# Appendix A. Depolarisation field and minimum ferroelectric thickness in a gate stack

## A.1 Premises and conventions

A ferroelectric layer of thickness $t_F$ lies between a gate electrode and a dielectric interlayer of thickness $t_i$, which rests on a conducting channel. The $z$ axis points from the gate to the channel. The ferroelectric occupies $0<z<t_F$ and the interlayer $t_F<z<t_F+t_i$. Fields, displacements and polarisations are $z$ components, positive when they point towards the channel. The equations are in SI units, $\varepsilon_0$ is the vacuum permittivity, and all other permittivities are relative. The derivation rests on five premises.

1. **Geometry.** The layers are planar, homogeneous and laterally unbounded, so that no quantity varies along them. The fields are electrostatic, $E=-d\varphi/dz$, with $\varphi$ the potential.

2. **Electrodes.** Gate and channel are ideal conductors that carry their charge in sheets at their surfaces. The total voltage is $V=\varphi(0)-\varphi(t_F+t_i)$. If the work functions of the electrodes produce a built-in offset $V_0$, the applied gate voltage is $V_g=V+V_0$. Zero total voltage means $V=0$.

3. **Materials.** The displacements in the two layers are
$$D_F=\varepsilon_0\varepsilon_F E_F+P,\qquad D_i=\varepsilon_0\varepsilon_i E_i. \tag{A1}$$
Here $P$ is the switchable polarisation, uniform in the ferroelectric. The constant $\varepsilon_F$ describes the linear, non-switching response, which is therefore not counted in $P$. The constant $\varepsilon_i$ is the permittivity of the interlayer.

4. **Free charge.** Neither layer conducts or contains free charge in its volume. The plane $z=t_F$ may hold a sheet of trapped charge $\sigma$ per unit area. From Section A.3 on, $\sigma=0$ unless stated otherwise.

5. **Switching.** The ferroelectric has a rectangular loop with saturation polarisation $P_s$ and coercive field $E_c$, both positive and independent of thickness and time. The polarisation stays constant while $|E_F|<E_c$. When $E_F$ reaches $+E_c$, $P$ rises by the amount that holds the field at this value, until $P=P_s$. When $E_F$ reaches $-E_c$, $P$ falls in the same way, until $P=-P_s$. Intermediate values of $P$ are treated as laterally uniform.

By premise 5 a saturated state is unchanged by a field parallel to it. Such a state is called *stable* if any field that opposes it is smaller than $E_c$.

## A.2 Fields in the two layers

In the absence of free volume charge, Gauss's law reads $dD/dz=0$ within each layer. The displacement is thus constant in each, and by (A1) so is the field. Gauss's law applied to a thin box that encloses the plane $z=t_F$ gives $D_i-D_F=\sigma$, or

$$\varepsilon_0\varepsilon_i E_i-\varepsilon_0\varepsilon_F E_F=P+\sigma. \tag{A2}$$

Integration of the field from gate to channel gives a second relation,

$$E_F t_F+E_i t_i=V. \tag{A3}$$

Solving (A3) for the interlayer field, $E_i=(V-E_Ft_F)/t_i$, and inserting it in (A2) leaves one equation for $E_F$:

$$\frac{\varepsilon_0\varepsilon_i V}{t_i}-\varepsilon_0\left(\varepsilon_F+\varepsilon_i\frac{t_F}{t_i}\right)E_F=P+\sigma .$$

We multiply by $t_i/\varepsilon_0$ and introduce the positive length

$$\Delta=\varepsilon_F t_i+\varepsilon_i t_F .$$

The field in the ferroelectric follows at once, and substitution back into (A3) gives the field in the interlayer:

$$E_F=\frac{\varepsilon_i V-(P+\sigma)\,t_i/\varepsilon_0}{\Delta},\qquad E_i=\frac{\varepsilon_F V+(P+\sigma)\,t_F/\varepsilon_0}{\Delta}. \tag{A4}$$

The terms in $V$ describe the division of the voltage between two capacitors in series. The terms in $P+\sigma$ have opposite signs in the two layers, and their contributions to the total voltage cancel.

## A.3 The depolarisation field

The depolarisation field $E_{\rm dep}$ is defined as the value of $E_F$ at zero total voltage. With $V=0$ and $\sigma=0$, the first of equations (A4) becomes

$$\boxed{E_{\rm dep}=-\frac{P}{\varepsilon_0\left(\varepsilon_F+\varepsilon_i\,t_F/t_i\right)}} \tag{A5}$$

The denominator is positive, so the field opposes the polarisation for either sign of $P$. The thicknesses enter through their ratio: scaling both by the same factor leaves the field unchanged. At fixed $t_i$ and $P\neq0$,

$$\frac{\partial |E_{\rm dep}|}{\partial t_F}=-\frac{|P|\,\varepsilon_i t_i}{\varepsilon_0\Delta^2}<0, \tag{A6}$$

so the field grows as the ferroelectric is thinned. It tends to $|P|/(\varepsilon_0\varepsilon_F)$ for $t_F/t_i\to0$ and to zero for $t_F/t_i\to\infty$.

### Incomplete screening

The polarisation $P$ places a bound charge $-P$ per unit area on the gate side of the ferroelectric and $+P$ on the interlayer side. The field inside the gate vanishes, so Gauss's law gives the free charge per unit area on the gate as $Q=D_F$. Define the capacitances per unit area

$$C_F=\frac{\varepsilon_0\varepsilon_F}{t_F},\qquad C_i=\frac{\varepsilon_0\varepsilon_i}{t_i},\qquad C_F+C_i=\frac{\varepsilon_0\Delta}{t_Ft_i}.$$

Inserting (A5) in (A1) then yields

$$Q=P\left(1-\frac{\varepsilon_Ft_i}{\Delta}\right)=P\,\frac{C_i}{C_F+C_i}. \tag{A7}$$

The gate charge compensates the fraction $C_i/(C_F+C_i)$ of the bound charge. The uncompensated remainder sets the field:

$$E_{\rm dep}=\frac{Q-P}{\varepsilon_0\varepsilon_F}=-\frac{P}{\varepsilon_0\varepsilon_F}\,\frac{C_F}{C_F+C_i}. \tag{A8}$$

Complete compensation, $Q=P$, would make $E_F$ vanish while the interlayer carried a voltage $P/C_i$. For $P\neq0$ and $t_i>0$ this contradicts $V=0$.

### Energy

The energy per unit area stored in the field and in the linear response of the layers is

$$U=\tfrac12\varepsilon_0\varepsilon_FE_F^2\,t_F+\tfrac12\varepsilon_0\varepsilon_iE_i^2\,t_i .$$

With the fields (A4) at $V=0$ and $\sigma=0$ this becomes

$$U=\frac{P^2t_Ft_i\,(\varepsilon_Ft_i+\varepsilon_it_F)}{2\varepsilon_0\Delta^2}=\frac{P^2}{2(C_F+C_i)}. \tag{A9}$$

At zero voltage the external circuit does no work when charge passes from one electrode to the other. The work $t_FE_F\,dP$ that the field does on the polarisation, per unit area, must therefore equal $-dU$. It follows that

$$E_F=-\frac{1}{t_F}\frac{\partial U}{\partial P}=-\frac{P}{t_F\,(C_F+C_i)},$$

which equals (A5) because $t_F(C_F+C_i)=\varepsilon_0\Delta/t_i$. The depolarisation field is thus the force per unit volume, conjugate to $P$, with which the stored energy drives the polarisation towards zero.

## A.4 The minimum thickness

At $V=0$ the two saturated states $P=\pm P_s$ experience opposing fields of the same magnitude. By premise 5 they are stable when $|E_{\rm dep}|<E_c$, that is, when

$$\frac{P_s}{\varepsilon_0\left(\varepsilon_F+\varepsilon_i\,t_F/t_i\right)}<E_c .$$

The bracket and $E_c$ are positive, so multiplying by the first and dividing by the second preserves the inequality:

$$\varepsilon_F+\varepsilon_i\frac{t_F}{t_i}>\frac{P_s}{\varepsilon_0E_c}.$$

Subtracting $\varepsilon_F$ and multiplying by $t_i/\varepsilon_i$ gives

$$\boxed{t_F>t_{\min}=\frac{t_i}{\varepsilon_i}\left(\frac{P_s}{\varepsilon_0E_c}-\varepsilon_F\right)} \tag{A10}$$

Each step is reversible. Under premises 1 to 5, with $V=0$ and $\sigma=0$, condition (A10) is therefore necessary and sufficient for stability.

There are two cases. If $P_s\le\varepsilon_0\varepsilon_FE_c$, then $t_{\min}\le0$ and every thickness satisfies the condition, because the upper bound $P_s/(\varepsilon_0\varepsilon_F)$ of the depolarisation field does not exceed $E_c$. If $P_s>\varepsilon_0\varepsilon_FE_c$, then $t_{\min}$ is positive and restricts the thickness. In that case it is proportional to $t_i/\varepsilon_i$, rises linearly with $P_s$, and falls with increasing $E_c$ or $\varepsilon_F$.

## A.5 Voltage margin and retained polarisation

To follow a state from writing to storage, solve the first of equations (A4) for the voltage, with $\sigma=0$:

$$V=\frac{\Delta}{\varepsilon_i}\,E_F+\frac{t_i}{\varepsilon_0\varepsilon_i}\,P. \tag{A11}$$

On a rising voltage, switching proceeds at $E_F=E_c$ and ends when $P=P_s$. The voltage that completes writing is therefore

$$V_w=\frac{\Delta}{\varepsilon_i}\,E_c+\frac{t_iP_s}{\varepsilon_0\varepsilon_i}. \tag{A12}$$

Let the voltage now fall from $V_w$. The polarisation stays at $P_s$ while $E_F$ decreases linearly, until $E_F=-E_c$. Using $\Delta/\varepsilon_i=t_F+\varepsilon_Ft_i/\varepsilon_i$ in (A11), we find that back-switching begins at

$$V_b=\frac{t_iP_s}{\varepsilon_0\varepsilon_i}-E_c\left(t_F+\frac{\varepsilon_Ft_i}{\varepsilon_i}\right)=E_c\,(t_{\min}-t_F). \tag{A13}$$

For $t_F>t_{\min}$, $V_b$ is negative, and the state $+P_s$ survives the return to zero voltage. Reversal of all signs shows that the state $-P_s$ is stable for $V<-V_b$. Both states are consequently stable in the interval

$$|V|<E_c\,(t_F-t_{\min}). \tag{A14}$$

Storage at $V_g=0$ corresponds to $V=-V_0$, so a built-in offset changes the requirement to $t_F>t_{\min}+|V_0|/E_c$.

For $t_F<t_{\min}$, $V_b$ is positive, and back-switching begins before the voltage has returned to zero. From then on the field stays at $-E_c$, and $P$ decreases with $V$ according to (A11). Setting $V=0$ and $E_F=-E_c$ in that equation gives the polarisation that remains,

$$P_{\max}=\varepsilon_0E_c\left(\varepsilon_F+\varepsilon_i\frac{t_F}{t_i}\right). \tag{A15}$$

The two cases combine into one expression for the magnitude of the retained polarisation:

$$P_r=\min\left(P_s,\,P_{\max}\right). \tag{A16}$$

Condition (A10) is equivalent to $P_s<P_{\max}$. A layer thinner than $t_{\min}$ thus keeps part of its polarisation. That state sits at the coercive field, so any further voltage of the reversing sign reduces its polarisation.

## A.6 The field in the interlayer

At $V=0$, equation (A3) gives $|E_i|=|E_{\rm dep}|\,t_F/t_i$. For a saturated state,

$$|E_i|=\frac{P_st_F}{\varepsilon_0\Delta},\qquad \frac{\partial|E_i|}{\partial t_F}=\frac{P_s\,\varepsilon_Ft_i}{\varepsilon_0\Delta^2}>0. \tag{A17}$$

Thickening the ferroelectric therefore lowers its own field and raises that of the interlayer. Since the two fields have opposite signs, (A2) ties their magnitudes together:

$$\varepsilon_0\varepsilon_F|E_{\rm dep}|+\varepsilon_0\varepsilon_i|E_i|=P_s. \tag{A18}$$

Suppose that the interlayer field during storage is required to stay below a limit $E_L$. Inserting $|E_{\rm dep}|<E_c$ and $|E_i|<E_L$ in (A18) gives the necessary condition

$$P_s<P^*=\varepsilon_0\left(\varepsilon_FE_c+\varepsilon_iE_L\right). \tag{A19}$$

This condition is also sufficient for a suitable thickness to exist. The choice $t_F/t_i=E_L/E_c$ in (A5) and (A17) gives $|E_{\rm dep}|/E_c=|E_i|/E_L=P_s/P^*$, and (A19) makes both ratios smaller than one.

## A.7 Two extensions

### Further layers and screening in the electrodes

With $\sigma=0$, the displacement has one value $D$ throughout the insulating stack. A linear dielectric layer of thickness $t_k$ and permittivity $\varepsilon_k$ then carries a voltage $Dt_k/(\varepsilon_0\varepsilon_k)$, and the voltages of several such layers add.

Premise 2 may also be replaced by linear screening. Let the channel have a permittivity $\varepsilon_s$ and a charge density $-\varepsilon_0\varepsilon_s\psi/\lambda^2$, where $\psi$ is the potential relative to its interior and $\lambda$ is a constant screening length. At depth $x$ below its surface, Poisson's equation reads $\psi''=\psi/\lambda^2$, with the decaying solution $\psi=\psi_0e^{-x/\lambda}$. Continuity of the displacement at the surface requires $D=\varepsilon_0\varepsilon_s\psi_0/\lambda$. The channel thus carries a voltage $\psi_0=D\lambda/(\varepsilon_0\varepsilon_s)$.

With $V$ now measured to the interior of the channel, (A3) becomes

$$E_Ft_F+\frac{D\,\ell}{\varepsilon_0}=V,\qquad \ell=\sum_k\frac{t_k}{\varepsilon_k}+\frac{\lambda}{\varepsilon_s}.$$

Inserting $D=\varepsilon_0\varepsilon_FE_F+P$ at $V=0$, and repeating the steps of Section A.4, gives

$$E_{\rm dep}=-\frac{P}{\varepsilon_0(\varepsilon_F+t_F/\ell)},\qquad t_{\min}=\ell\left(\frac{P_s}{\varepsilon_0E_c}-\varepsilon_F\right). \tag{A20}$$

Each term of $\ell$ is positive, so each added layer or screening region increases a positive $t_{\min}$.

### Charge at the interface

Return to one interlayer and ideal electrodes, and let $\sigma\neq0$. By (A4) and (A15), the field at zero voltage is $E_F=-E_c\,(P+\sigma)/P_{\max}$.

If $\sigma$ is fixed and the same in both states, stability of $+P_s$ requires $P_s+\sigma<P_{\max}$, and stability of $-P_s$ requires $P_s-\sigma<P_{\max}$. Both hold when $P_s+|\sigma|<P_{\max}$. A fixed charge of either sign therefore raises the minimum thickness, with $P_s+|\sigma|$ taking the place of $P_s$ in (A10).

Suppose instead that writing leaves a charge opposite in sign to the stored polarisation, $\sigma=-\eta P$ with $0\le\eta<1$, and that this charge stays in place as the voltage is removed. Both zero-voltage fields are then multiplied by $1-\eta$, and $(1-\eta)P_s$ takes the place of $P_s$ in (A10) and (A19):

$$t_{\min}(\eta)=\frac{t_i}{\varepsilon_i}\left[\frac{(1-\eta)P_s}{\varepsilon_0E_c}-\varepsilon_F\right]. \tag{A21}$$

## A.8 Numerical illustration

Consider a model of an HfO₂-based ferroelectric on an SiON interlayer of thickness $t_i$ = 1 nm, between ideal electrodes. The assumed parameters are $\varepsilon_i$ = 5 for the interlayer and $\varepsilon_F$ = 30, $P_s$ = 10 μC/cm² and $E_c$ = 1 MV/cm for the ferroelectric. All results below are properties of this model.

The ratio $P_s/(\varepsilon_0E_c)$ equals 113. It exceeds $\varepsilon_F$, so the thickness is restricted. With $t_i/\varepsilon_i$ = 0.200 nm and no interface charge, (A10) gives

$t_{\min}$ = **16.6 nm**.

The table compares two assumed thicknesses, one on either side of this value. The two fields are those of the saturated state at $V=0$.

| Quantity | Equation | $t_F$ = 10 nm | $t_F$ = 25 nm |
|---|---|---|---|
| Screened fraction $Q/P$ | (A7) | 0.625 | 0.806 |
| Depolarisation field, magnitude (MV/cm) | (A5) | 1.41 | 0.729 |
| Interlayer field, magnitude (MV/cm) | (A17) | 14.1 | 18.2 |
| Write voltage $V_w$ (V) | (A12) | 3.86 | 5.36 |
| Onset of back-switching $V_b$ (V) | (A13) | 0.659 | −0.841 |
| Retained polarisation $P_r$ (μC/cm²) | (A16) | 7.08 | 10 |

In the thinner layer the depolarisation field of the saturated state exceeds $E_c$. The layer switches back as the voltage is removed and retains 71% of $P_s$. The thicker layer retains the full polarisation, and both of its states are stable for $|V|$ below 0.841 V.

Now impose an assumed limit $E_L$ = 8 MV/cm on the interlayer field during storage. Equation (A19) gives $P^*$ = 6.20 μC/cm², which is less than $P_s$. Without interface charge, no thickness keeps the saturated state within both field limits. A suitable thickness exists once the compensated fraction $\eta$ exceeds $1-P^*/P_s$ = 0.38.

For an assumed $\eta$ = 0.5, equation (A21) lowers the minimum thickness to 5.29 nm. The layer of 10 nm then has a depolarisation field of 0.706 MV/cm, below $E_c$, and an interlayer field of 7.06 MV/cm, below $E_L$, so it stores the full polarisation within both limits.

How thin can the ferroelectric be before its own field switches it back? The figure shows $|E_{\rm dep}|$ of the saturated state at $V=0$ against $t_F$, for $t_i$ = 1 nm and the material parameters above, without interface charge and with a compensated fraction $\eta$ = 0.5. The field falls as the layer thickens, and the state is stable once the curve lies below $E_c$: beyond 16.6 nm without interface charge, and beyond 5.29 nm with it.

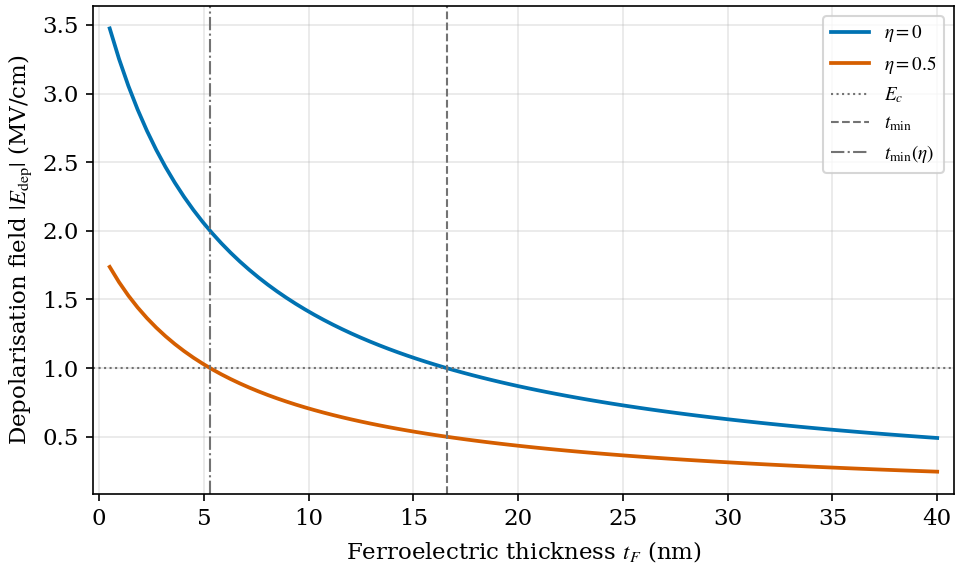

